# Ripple growth on a diffusion-limited electrode with capillarity

On a metal that is plated under diffusion control, a small surface ripple of wavenumber $k$ changes its amplitude as $e^{st}$, with

$$
s=V_mDk\coth(k\delta)\,\bigl[G-c_e\Gamma k^2\bigr],\qquad \Gamma=\frac{\gamma V_m}{RT}. \tag{1}
$$

Here $V_m$ is the molar volume of the metal, $D$ the diffusion coefficient of its ion, $\delta$ the thickness of the diffusion layer and $G$ the concentration gradient across that layer. The concentration $c_e$ is the one in equilibrium with a flat surface **at the applied potential**. The capillary length $\Gamma$ contains the interfacial free energy per area $\gamma$, the gas constant $R$ and the temperature $T$.

We derive (1) by solving for the concentration field mode by mode, and again from an integral equation on the surface.

## The model

The coordinate $z$ points from the metal into the electrolyte. It is measured from the mean height of the surface, which advances at speed $v$. The surface is $z=h(x,t)$, with $h$ of zero mean, and nothing depends on the second lateral coordinate. Subscripts $x$ and $z$ denote derivatives. The unit normal $\mathbf n$ points into the electrolyte, and the curvature

$$
\kappa=-\frac{h_{xx}}{(1+h_x^2)^{3/2}}
$$

is positive on a crest. Concentrations are in moles per volume, and $k>0$.

The physical premises are:

1. **Transport.** One dilute ion of charge number $Z$ moves by diffusion, with constant $D$ and a constant activity coefficient. Excess supporting electrolyte makes the potential of the solution uniform, and the metal is an equipotential.
2. **Layer.** The liquid is stagnant up to the plane $z=\delta$, where the concentration has its bulk value $c_b$. This plane moves with the mean surface and stays flat.
3. **Quasi-steady field.** In the moving frame the diffusion equation is $\partial_tc-v\,c_z=D\nabla^2c$. We drop its left side, taking $v\delta/D\ll1$ and $|s|\ll D(k^2+\delta^{-2})$.
4. **Fast kinetics.** Each point of the surface is in equilibrium with the solution next to it, at a fixed electrode potential.
5. **Capillarity.** The energy $\gamma$ is constant and isotropic, and the metal is free of stress.
6. **Growth.** Every ion that arrives is deposited where it arrives, as dense metal. There is no surface diffusion and no side reaction.

Premises 1 to 3 give

$$
\nabla^2c=0\quad\text{for }h<z<\delta,\qquad c(x,\delta)=c_b. \tag{2}
$$

For a flat surface, premise 4 is the Nernst equation, $c_e=c_b\exp(ZF\eta/RT)$. Here $F$ is the Faraday constant and $\eta$ is the potential measured from the equilibrium potential in the bulk solution, negative for deposition.

Adding a volume $dV$ of metal at a place of curvature $\kappa$ adds the area $\kappa\,dV$. The chemical potential of the metal there is therefore raised by $\gamma V_m\kappa$. At fixed potential, equilibrium requires the same rise in the chemical potential of the ion, $RT\ln(c/c_e)=\gamma V_m\kappa$. This is the Gibbs–Thomson condition,

$$
c(x,h)=c_e\,e^{\Gamma\kappa}. \tag{3}
$$

By premise 6 the surface advances along its normal at the speed $V_mD\,\partial_nc$. Its vertical speed is larger by the factor $\sqrt{1+h_x^2}$, so

$$
v+\partial_th=V_mD\,q,\qquad q=\sqrt{1+h_x^2}\;\partial_nc=\bigl(c_z-h_xc_x\bigr)_{z=h}. \tag{4}
$$

The product $Dq$ is the molar flux onto the surface per unit projected area.

For $h=0$, equations (2) to (4) have the solution

$$
c_0=c_e+Gz,\qquad G=\frac{c_b-c_e}{\delta},\qquad v=V_mDG. \tag{5}
$$

We consider deposition, for which $c_e<c_b$ and $G>0$.

## Route 1: normal modes of the concentration field

Take $h=a(t)\cos kx$ and keep terms of first order in $a$. This requires $k|a|\ll1$, $|a|\ll\delta$ and $\Gamma k^2|a|\ll1$.

**Field in the layer.** The linearised problem has coefficients independent of $x$, so the disturbance of the concentration has the same wavenumber as the ripple:

$$
c=c_e+Gz+\phi(z)\cos kx .
$$

Equation (2) becomes $\phi_{zz}=k^2\phi$ with $\phi(\delta)=0$. Its solution is

$$
\phi(z)=A\,\frac{\sinh k(\delta-z)}{\sinh k\delta}, \tag{6}
$$

where $A=\phi(0)$ is of first order in $a$.

**Surface concentration.** We evaluate $c$ at $z=h$ by a Taylor expansion about $z=0$. The base profile contributes $Gh$. The disturbance is already of first order and is taken at $z=0$. Thus

$$
c(x,h)=c_e+(Ga+A)\cos kx .
$$

To the same order $\kappa=k^2a\cos kx$, and (3) requires

$$
c(x,h)=c_e+c_e\Gamma k^2a\cos kx .
$$

Equating the two expressions fixes the amplitude:

$$
A=-\bigl(G-c_e\Gamma k^2\bigr)\,a. \tag{7}
$$

The two terms have separate origins. A crest reaches a height at which the undisturbed concentration is higher by $Ga$. Its curvature raises the concentration with which it is in equilibrium by $c_e\Gamma k^2a$. The disturbance $\phi$ removes the difference.

**Flux.** In (4) the product $h_xc_x$ is of second order. The base gradient is the same at $z=h$ as at $z=0$, because $c_0$ is linear in $z$. Hence

$$
q=G+\phi_z(0)\cos kx,\qquad \phi_z(0)=-Ak\coth k\delta .
$$

**Motion of the surface.** The uniform part of (4) returns $v=V_mDG$. The part proportional to $\cos kx$, with (7) inserted, is

$$
\frac{da}{dt}=V_mDk\coth(k\delta)\,\bigl[G-c_e\Gamma k^2\bigr]\,a .
$$

The amplitude therefore varies as $e^{st}$, with $s$ given by (1).

## Route 2: an integral equation on the surface

This route eliminates the field in the layer before any expansion is made. It relates the flux $q$ directly to the shape $h$, and it uses neither (6) nor (7).

**Green's function.** Let $\mathbf r=(x,z)$, $\mathbf r'=(x',z')$ and $\xi=x-x'$. A unit line source, together with an opposite image mirrored in the plane $z=\delta$, gives

$$
g(\mathbf r,\mathbf r')=\frac1{4\pi}\ln\frac{\xi^2+(2\delta-z-z')^2}{\xi^2+(z-z')^2}. \tag{8}
$$

Below that plane, $-\nabla'^2g$ is a unit point source at $\mathbf r$. The function vanishes on the plane and falls as $\xi^{-2}$ along the layer.

**Green's second identity.** Apply the identity to $g$ and to $u=c-c_b$, which is harmonic by (2). The outer plane contributes nothing, since both functions vanish on it. The distant ends of the layer contribute nothing if $u$ and its gradient are bounded. What remains is an integral over the metal surface, where the outward normal of the layer is $-\mathbf n$.

When $\mathbf r$ lies on a smooth surface, half of the point source is inside the layer, and

$$
\tfrac12u(\mathbf r)=\int u(\mathbf r')\,\partial_{n'}g\;d\ell'-\int g\,q(x')\,dx'. \tag{9}
$$

Here $d\ell'$ is arc length, the point $\mathbf r'=\mathbf r$ is excluded, and we have used $\partial_{n'}c\,d\ell'=q\,dx'$ from (4).

**The constant part of $u$.** By (3) and (5), the surface value is

$$
u=-G\delta+w,\qquad w=c_e\bigl(e^{\Gamma\kappa}-1\bigr).
$$

The constant can be integrated for any smooth surface of bounded height below the outer plane. The quantity $2\pi\,\partial_{n'}g\,d\ell'$ is the signed angle that the element $d\ell'$ subtends at $\mathbf r$, minus the angle that it subtends at the image of $\mathbf r$.

Seen from $\mathbf r$, the left and right halves of the surface subtend equal and opposite angles, each the angle between the local tangent and the horizontal. Seen from the image, which lies above the surface, the whole surface subtends $\pi$. Therefore

$$
\int\partial_{n'}g\;d\ell'=-\tfrac12 ,
$$

and (9) becomes

$$
\int g\,q(x')\,dx'=G\delta-\tfrac12w(x)+\int w(x')\,\partial_{n'}g\;d\ell'. \tag{10}
$$

No small amplitude has been assumed up to this point.

**Expansion of the kernels.** Put $z=h(x)$ and $z'=h(x')$ in (8). The denominator differs from $\xi^2$ by a relative amount no larger than the square of the greatest slope, so it has no first-order term. Expanding the numerator gives

$$
g=g_0(\xi)-\tfrac12\bigl[h(x)+h(x')\bigr]P(\xi),
$$

$$
g_0=\frac1{4\pi}\ln\Bigl(1+\frac{4\delta^2}{\xi^2}\Bigr),\qquad P=\frac{2\delta}{\pi(\xi^2+4\delta^2)} .
$$

The quantity $w=-c_e\Gamma h_{xx}$ is already of first order, so its kernel is taken on the flat surface. There the direct term of $\partial_{z'}g$ vanishes, and the image term gives $\partial_{n'}g=-P/2$.

**Transforms of the kernels.** Closing the contour around the pole of $P$ at $\xi=2i\delta$ gives the first transform below. The second follows by integrating the first over $\delta$, because $\partial g_0/\partial\delta=P$ and $g_0=0$ at $\delta=0$:

$$
\int_{-\infty}^{\infty}P\cos k\xi\,d\xi=e^{-2k\delta},\qquad
\int_{-\infty}^{\infty}g_0\cos k\xi\,d\xi=\frac{1-e^{-2k\delta}}{2k}. \tag{11}
$$

In the limit $k\to0$ these give $\int P\,d\xi=1$ and $\int g_0\,d\xi=\delta$.

**Order by order.** Write $q=q_0+q_1$. At zeroth order (10) reads $q_0\delta=G\delta$, so $q_0=G$. At first order, with $*$ denoting convolution in $x$,

$$
g_0*q_1-\tfrac12G\,(h+P*h)=-\tfrac12(w+P*w).
$$

By (4), $\partial_th=V_mDq_1$. We obtain an evolution law for a small disturbance of any smooth shape:

$$
g_0*\partial_th=\tfrac12V_mD\,(\psi+P*\psi),\qquad \psi=Gh+c_e\Gamma h_{xx}. \tag{12}
$$

**The ripple.** For $h\propto e^{st}\cos kx$ we have $\psi=(G-c_e\Gamma k^2)h$. Both kernels are even, so each convolution multiplies the cosine by the corresponding transform in (11):

$$
s\,\frac{1-e^{-2k\delta}}{2k}=V_mD\,\frac{1+e^{-2k\delta}}2\,\bigl[G-c_e\Gamma k^2\bigr].
$$

Since $(1+e^{-2k\delta})/(1-e^{-2k\delta})=\coth k\delta$, this is again (1).

## What each route assumes

Both routes start from premises 1 to 6, through equations (2) to (4). Their agreement is therefore a check on the mathematics, and the six premises remain conditions of the result. They differ in what they require of the field and of the surface.

| | Route 1 | Route 2 |
|---|---|---|
| Unknown | The concentration throughout the layer | The flux on the surface |
| Regularity | The field can be Taylor-expanded between $z=h$ and $z=0$, including where $z=0$ lies inside the metal | The surface is smooth, single-valued, bounded and below $z=\delta$; the field and its gradient are bounded |
| Small amplitude | Assumed from the first step | Assumed after (10), in the kernels and in $w$ |
| Shape | One Fourier mode, with others added by superposition | Any small smooth shape in (12), with the cosine chosen last |
| Flat outer plane | Gives $\phi(\delta)=0$ for each mode separately | Allows a single image to meet the outer condition |
| Quasi-steady field | Reduces the field to an ordinary differential equation without $s$ | Allows a Green's function without time dependence |
| Origin of $\coth k\delta$ | Ratio of slope to value of the profile (6) | Ratio of source plus image to source minus image |

For a cosine ripple, the expansion in route 2 needs a small slope, a height small against $\delta$, and $\Gamma|\kappa|\ll1$. These are the three amplitude conditions of route 1, so the two derivations give (1) on the same range.

## Cutoff and fastest mode

The factor $k\coth k\delta$ is positive, so the bracket in (1) sets the sign of $s$. Ripples grow for $k<k_c$ and decay for $k>k_c$, where

$$
k_c=\sqrt{\frac{G}{c_e\Gamma}} .
$$

With $y=k\delta$ and $B=(k_c\delta)^2$, equation (1) becomes

$$
s=\frac v\delta\;y\coth y\,\Bigl(1-\frac{y^2}{B}\Bigr). \tag{13}
$$

As $k\to0$ the rate tends to $v/\delta$. This limit follows from premise 2: a long crest thins the layer from $\delta$ to $\delta-h$, which raises the local plating speed by $vh/\delta$.

For small $y$, $s\delta/v=1+(\tfrac13-\tfrac1B)y^2+\dots$ When $B>3$ the rate thus rises at first and has a maximum between $k=0$ and $k_c$. Setting the logarithmic derivative of (13) to zero gives

$$
1-\frac{2y}{\sinh2y}=\frac{2y^2}{B-y^2}.
$$

For $y\gg1$ the term $2y/\sinh 2y$ tends to zero, which leaves $y^2=B/3$. This solution is consistent with $y\gg1$ when $B\gg1$. The fastest mode and its rate are then

$$
k_m=\sqrt{\frac{G}{3c_e\Gamma}}=\frac{k_c}{\sqrt3},\qquad s_m=\tfrac23\,v\,k_m . \tag{14}
$$

While this mode grows by a factor $e$, the mean thickness of the deposit increases by $v/s_m=3/(2k_m)$.

The step from (13) to (14) replaces $\coth k\delta$ by 1, and the figure compares this limit with the full rate, plotted as $s/(vk_c)$ against $k/k_c$ for four fixed values of $B$. All curves change sign at $k_c$, but for $B\le3$ the longest ripples grow fastest, while for larger $B$ a maximum appears and moves towards $k_c/\sqrt3$. At $B$ = 100 the full rate departs from the limit only at small $k$, where $s$ tends to $v/\delta$ instead of zero.

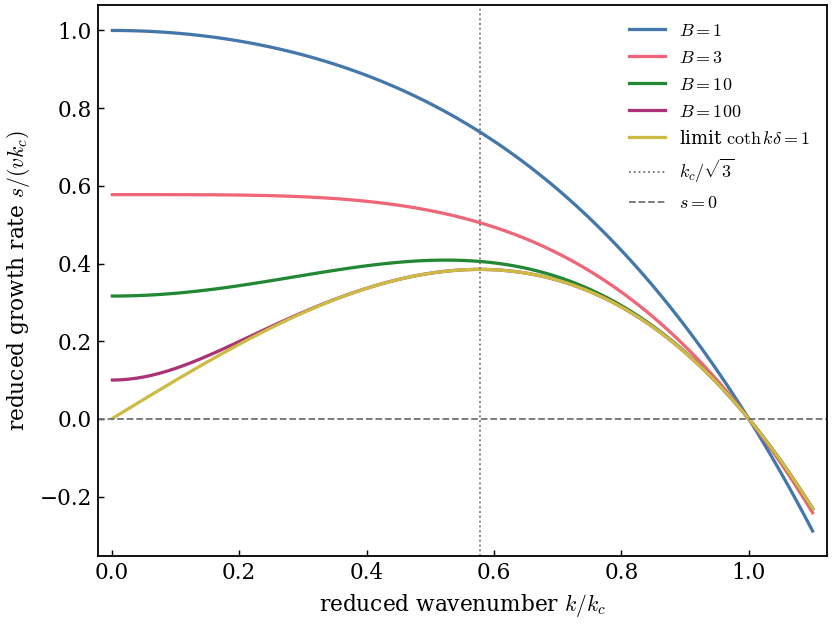

## Approach to the limiting current

The magnitude of the current density is $i=ZFDG$. It reaches its limit $i_L=ZFDc_b/\delta$ as $c_e\to0$. With $\theta=i/i_L$, equation (5) gives $c_e=(1-\theta)c_b$ and $G=\theta c_b/\delta$. The wavelength of the fastest mode is then

$$
\lambda_m=\frac{2\pi}{k_m}=2\pi\sqrt{3\,\Gamma\delta\,\frac{1-\theta}{\theta}}, \tag{15}
$$

and the cutoff wavelength is $\lambda_c=\lambda_m/\sqrt3$. At fixed $\theta$ and $\delta$, neither depends on $D$ or $c_b$.

Capillarity enters (1) multiplied by $c_e$, so it weakens as $\theta\to1$. At $c_e=0$ equation (1) reduces to $s=vk\coth k\delta$, which increases with $k$ and has neither a cutoff nor a fastest mode.

## Example: a model bismuth bath

Consider a bismuth contact layer plated from an acidic nitrate bath at $T$ = 300 K and $c_b$ = 50 mol/m³. We assume that premises 1 to 6 hold, with the acid as supporting electrolyte and with the charge number $Z$ = 3. We also assume the round values $D$ = 500 µm²/s, $\delta$ = 50 µm and $\gamma$ = 0.5 J/m². The results below belong to this model.

The compiled low-temperature lattice constants of bismuth in the hexagonal setting are $a_{\rm h}$ = 4.533 Å and $c_{\rm h}$ = 11.796 Å (Cucka and Barrett, listed by Arnaud 2016). We assume that they describe the deposit at the bath temperature. The hexagonal cell of the A7 structure holds six atoms, so with the Avogadro constant $N_A$,

$$
V_m=\frac{N_A}{6}\,\frac{\sqrt3}{2}\,a_{\rm h}^2c_{\rm h}.
$$

This gives $V_m$ = 21.1 cm³/mol and $\Gamma$ = 4.22 nm. The limiting current density is 14.5 mA/cm². Equations (5), (14) and (15) give the following values.

| $\theta$ | $\eta$ (mV) | $v$ (nm/s) | $\lambda_c$ (µm) | $\lambda_m$ (µm) | $k_m\delta$ | $1/s_m$ (s) | $v/s_m$ (nm) |
|---|---|---|---|---|---|---|---|
| 0.9 | −19.8 | 9.48 | 0.962 | 1.67 | 188 | 42.0 | 398 |
| 0.95 | −25.8 | 10.0 | 0.662 | 1.15 | 274 | 27.4 | 274 |
| 0.99 | −39.7 | 10.4 | 0.290 | 0.503 | 625 | 11.5 | 120 |

Every row has $k_m\delta\gg1$, as (14) requires. Premise 3 is also met. The ratio $v\delta/D=V_m(c_b-c_e)$ is less than $V_mc_b$ = 0.0011. The ratio $s_m/(Dk_m^2)$ is 3.4 × 10⁻⁶ in the first row and smaller in the other two.

Since $k_m\delta>1$ and $\Gamma k_m<1$ in every row, the strictest amplitude condition is $|a|\ll1/k_m$. In the first row $1/k_m$ is 265 nm.

From the first row to the last, the plating speed rises by a factor of 1.10. The fastest wavelength shortens by a factor of 3.32, and its growth rate rises by a factor of 3.65.